EVANESCENT LOSS OF A FINE GRATING IN CONTACT PRINTING

THE STATEMENT AND ITS TERMS

[1] “A mask grating of period p lies on the resist.”
The lines run along y, the pattern repeats along x, and z is counted from the exit plane of the mask into the resist. The pattern is even in x. Light of vacuum wavelength λ arrives at normal incidence with its electric field along the lines. The resist is a uniform, non-magnetic medium of real index n that fills z > 0. Fields vary in time as exp(−iωt), so exp(ikz) runs away from the mask. Two wavenumbers carry the whole argument:

k = 2πn/λ (light in the resist)
K = 2π/p (the grating)

[2] “Below p = λ/n the first order is lost.”
The loss is gradual, and it has two parts that have to be kept apart. Let a₀ and a₁ be the complex amplitudes of the zero order and of each first order at z = 0, both taken to be nonzero, and let φ be the phase of a₁/a₀. For p < λ/n:

(A) Each first order has the amplitude a₁ exp(−κz), with
κ = √(K² − k²) = 2π √(1/p² − n²/λ²).

(B) The fringe of period p which the two first orders form with the zero order is
4 |a₀a₁| exp(−κz) cos(kz − φ) cos(Kx).

The envelope of the fringe therefore falls at the rate κ of the order itself. The fringe inside that envelope also passes through zero and changes sign, because the zero order advances in phase with depth while the evanescent orders do not.

[3] “Take p = 150 nm and λ = 365 nm.”
With an assumed resist index of 1.7, the wavelength in the resist is λ/n = 215 nm. This exceeds p, so the first orders are evanescent. All numbers below belong to this model resist.

[4] “Let u be the field.”
One scalar suffices here for a definite reason. The mask is taken as isotropic and unchanging along y, so Maxwell's equations for the electric component along y and the magnetic components along x and z close among themselves. The electric field is then u(x,z) along y. Its divergence is ∂u/∂y = 0, and the vector wave equation in the uniform resist reduces to the Helmholtz equation

∂²u/∂x² + ∂²u/∂z² + k²u = 0.

FIRST ROUTE: PROJECT THE WAVE EQUATION ON THE ORDERS

[5] “The field is a sum of orders.”
At normal incidence the incident field is the same at x and x + p, and so is the mask. If the mask and the illumination determine the field uniquely, then u(x + p, z) = u(x, z). The amplitude of order m is the Fourier coefficient

Uₘ(z) = (1/p) ∫₀ᵖ u(x,z) exp(−imKx) dx.

Multiply the Helmholtz equation by exp(−imKx)/p and integrate over one period. Two integrations by parts move the x-derivatives onto the exponential. The end terms cancel because u and ∂u/∂x are periodic. What remains is an ordinary equation for each order:

Uₘ″ + (k² − m²K²) Uₘ = 0.

No series has been differentiated term by term.

[6] “The square root becomes imaginary.”
The condition p < λ/n is the same as K > k. For m = 1 the equation then reads U₁″ = κ²U₁ with κ² = K² − k² > 0, and its general solution is

U₁ = A exp(−κz) + B exp(κz).

The sign is settled by a bound. The modulus of a Fourier coefficient cannot exceed the largest value of |u| in that plane. If u stays bounded as z grows, U₁ stays bounded too, so B = 0. At z = 0 this gives A = a₁, hence U₁ = a₁ exp(−κz), which is part (A). Evenness of the mask, together with uniqueness, gives u(−x,z) = u(x,z) and therefore U₋₁ = U₁.

[7] “The zero order goes straight through.”
For m = 0 the two solutions are exp(ikz) and exp(−ikz). Both are bounded, so the argument of the last comment cannot choose between them. A separate premise does: no light returns from the depth of the resist. This leaves U₀ = a₀ exp(ikz).

[8] “The intensity shows a fringe of the same period.”
Let the exposure be proportional to |u|². A star denotes the complex conjugate. The Fourier coefficient of |u|² at the grating wavenumber K is

I₁ = (1/p) ∫₀ᵖ |u|² exp(−iKx) dx = Σₘ Uₘ₊₁ Uₘ*.

Two terms of this sum contain the zero order, those with m = 0 and m = −1. Together they give

U₁U₀* + U₀U₋₁* = 2 Re(U₁U₀*) = 2 |a₀a₁| exp(−κz) cos(kz − φ).

By symmetry the coefficient at −K has the same zero-order part. The two exponentials exp(iKx) and exp(−iKx) add to 2 cos(Kx), which supplies the remaining factor 2. The result is part (B). Higher orders may be present in any number. They do not alter this part, since it was picked out as the set of all terms at ±K that contain U₀.

SECOND ROUTE: ADD UP WAVELETS FROM THE MASK PLANE

[9] “Every point of the exit plane sends out a wavelet.”
The weight of the wavelet follows from Green's theorem. Give the resist a slight absorption at first, so that Im k > 0, and hold the field on z = 0 fixed. The wave from a point source is

G = exp(ikR)/(4πR), with (∇² + k²)G = −δ,

where R is the distance from source to observer. Subtract the wave of the mirror source behind the plane. The difference D vanishes when the source point lies on z′ = 0. Apply Green's second identity to u and D in the half-space. On the far hemisphere D and its gradient fall exponentially, while u and its gradient are taken as bounded, so that surface contributes nothing. On the mask plane the term with ∂u/∂z′ drops out because D = 0. The outward normal there points along −z′, which gives

u(x,y,z) = ∫∫ u(x′,y′,0) (∂D/∂z′) dx′dy′, taken at z′ = 0.

The source and its mirror image contribute equally to ∂D/∂z′, each −∂G/∂z. Hence

u(x,y,z) = −2 (∂/∂z) ∫∫ u(x′,y′,0) G dx′dy′.

[10] “For a periodic mask the sum can be carried out.”
Take one harmonic exp(iKx′) of the boundary field. Shifting the origin of x′ to the observer brings out a factor exp(iKx) and leaves

J(k) = ∫∫ exp(iKx′) exp(ikR)/(4πR) dx′dy′, with R² = x′² + y′² + z².

Evaluate it first at k = iq with q > 0, where each wavelet decays. The tool is the integral

∫₀^∞ t^(−1/2) exp(−A/t − Bt) dt = √(π/B) exp(−2√(AB)), for A, B > 0.

To prove it, set t = s² and w = √B s − √A/s. The exponent becomes −w² − 2√(AB), so the integral equals 2 exp(−2√(AB)) M, where M = ∫₀^∞ exp(−w²) ds. Replacing s by √(A/B)/s changes the sign of w and shows that √B M = ∫₀^∞ exp(−w²) (√A/s²) ds. Adding √B M to both sides gives

2√B M = ∫₀^∞ exp(−w²) (√B + √A/s²) ds = ∫ exp(−w²) dw = √π,

since the bracket is dw/ds and w runs from −∞ to ∞. This fixes M and proves the formula.

[11] “The wavelets add to an exponential.”
Differentiating the formula with respect to A gives the companion with t^(−3/2), whose value is √(π/A) exp(−2√(AB)). With A = R²/4 and B = q² it represents the wavelet as a sum of Gaussians:

exp(−qR)/(4πR) = ∫₀^∞ (4πt)^(−3/2) exp(−R²/(4t) − q²t) dt.

Put this into J. The double integral over the plane and the integral over t converge absolutely for z > 0, so their order may be exchanged. The y′ integral gives √(4πt). The x′ integral gives √(4πt) exp(−K²t). What is left is the first formula again, with A = z²/4 and B = K² + q²:

J(iq) = ∫₀^∞ (4πt)^(−1/2) exp(−z²/(4t) − (K² + q²)t) dt
= exp(−z√(K² + q²)) / (2√(K² + q²)).

[12] “Now let the resist be transparent.”
Replacing q² by −k² needs a reason. For Im k > 0 the integral J(k) converges absolutely and is analytic in k. The expression

exp(−z√(K² − k²)) / (2√(K² − k²))

is analytic there as well, with the root of positive real part: K² − k² could reach zero or the negative real axis for real k alone. The two functions agree on the line k = iq, so they agree throughout Im k > 0. The operation −2∂/∂z removes the denominator, and the harmonic continues into the resist as

exp(iKx) exp(−z√(K² − k²)).

Let the absorption go to zero. For K > k the root tends to the positive number κ, which is part (A). For the zero order, K is replaced by 0 and the root tends to −ik, so the factor becomes exp(ikz). The vanishing absorption has selected both the decaying first order and the outgoing zero order.

[13] “Two beams make a fringe.”
Here there are three waves, and it helps to pair them. The order +1 and the zero order alone give the cross term

2 |a₀a₁| exp(−κz) cos(Kx − kz + φ).

Its size falls as exp(−κz) without any oscillation, but its crests move towards +x as z grows. The order −1 gives the mirror image,

2 |a₀a₁| exp(−κz) cos(Kx + kz − φ),

whose crests move towards −x. The sum of the two cosines is 2 cos(Kx) cos(kz − φ), which yields part (B). The sign changes of the fringe are thus the depths at which the two sideways-moving patterns are opposed.

READING THE RESULT

[14] “The decay length is 1/κ.”
For the case of comment [3], κ = 0.0300 nm⁻¹ and 1/κ = 33.4 nm. The amplitude of a first order drops to one tenth at z = ln(10)/κ = 76.8 nm. Its own intensity follows exp(−2κz) and has half the decay length.

[15] “The fringe fades at the same rate.”
The statement holds for the envelope. Where the fringe is nonzero, the logarithmic slope of its coefficient is

−κ − k tan(kz − φ),

which equals −κ where kz − φ is a whole multiple of π. The fringe vanishes where kz − φ is an odd multiple of π/2, at planes λ/(2n) = 107 nm apart. Assume now that a₁/a₀ is real and positive, so φ = 0. The first zero then lies at λ/(4n) = 53.7 nm, where the envelope still has 20.0 percent of its starting value. Relative to z = 0:

Depth 20 nm: envelope 0.549, fringe 0.458
Depth 50 nm: envelope 0.223, fringe 0.0240
Depth 100 nm: envelope 0.0499, fringe −0.0488

The last fringe is reversed: its maxima lie where the minima lay at z = 0. It is also larger in size than the fringe at the middle depth, although the envelope has fallen in between.

How does the fringe part company with its envelope on the way down? Both are plotted against depth, relative to z = 0, for p = 150 nm, λ = 365 nm, n = 1.7 and φ = 0. The envelope only decays, while the fringe drops faster, crosses zero at λ/(4n) and grows again with reversed sign before it fades.

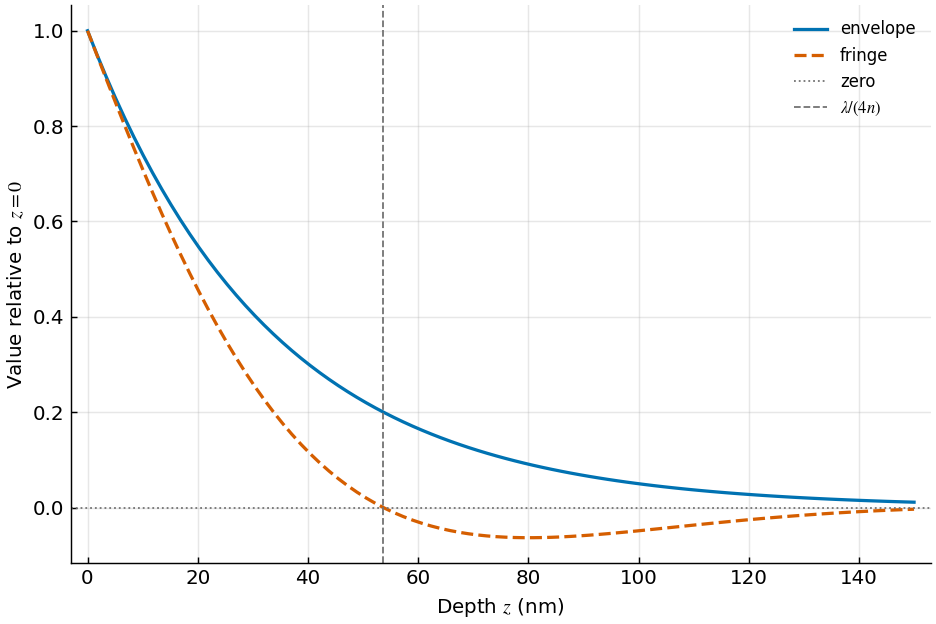

[16] “A fine pattern decays as exp(−2πz/p).”
This replaces κ by K and drops the wavelength from the problem. The ratio of the two rates is κ/K = √(1 − (np/λ)²), here 0.715. Over 100 nm the shortcut understates the amplitude of the order by a factor of 3.29. The full expression also shows what the index does: dκ/dn = −(2π/λ)² n/κ is negative, so at fixed p and λ a higher index slows the decay as long as p < λ/n.

[17] “The evanescent order loses its energy.”
The resist in this model absorbs nothing. The Helmholtz equation with real k makes the vector Im(u*∇u) free of divergence, and this vector represents the energy flow up to a constant factor. Averaged over one period, its z-component is the sum of Im(Uₘ*Uₘ′) over the orders. A first order contributes Im(−κ|U₁|²) = 0 at every depth, while the zero order contributes k|a₀|². The decay of the first orders is therefore a matter of confinement near the mask, and no power is taken from them on the way.

[18] “Without a zero order the fringe is finer.”
Suppose a₀ = 0 and keep the two first orders alone. The intensity is 4|a₁|² exp(−2κz) cos²(Kx). Its period is p/2 and it falls at the rate 2κ. The slower rate κ of part (B) comes from the zero order, which keeps its modulus and lends it to the product.

WHAT EACH ROUTE ASSUMES

[19] Common ground.
Both routes take a linear, uniform, transparent and non-magnetic resist that fills the half-space, normal incidence, an even mask, an electric field along the lines and an exposure proportional to |u|². Both leave a₀ and a₁ as given numbers. The decay law does not depend on them, and the positions of the fringe zeros depend on them through φ.

[20] The first route.
It assumes that the field is unique, and from this it obtains the period and the symmetry of u. It needs u to be bounded at great depth in order to discard the growing first order. It needs the further premise that no wave returns from below in order to fix the zero order. The resist may be transparent from the start.

[21] The second route.
It assumes that the field is known over the whole exit plane and that u and its gradient are bounded in the half-space. It defines the field in a transparent resist as the limit of vanishing absorption with the boundary values held fixed. This one limit replaces the separate choice of solution for each order. Periodicity enters through the boundary values, and the continuation of a single harmonic exp(iKx) holds for any real K with |K| > k, whether or not the rest of the mask field is periodic.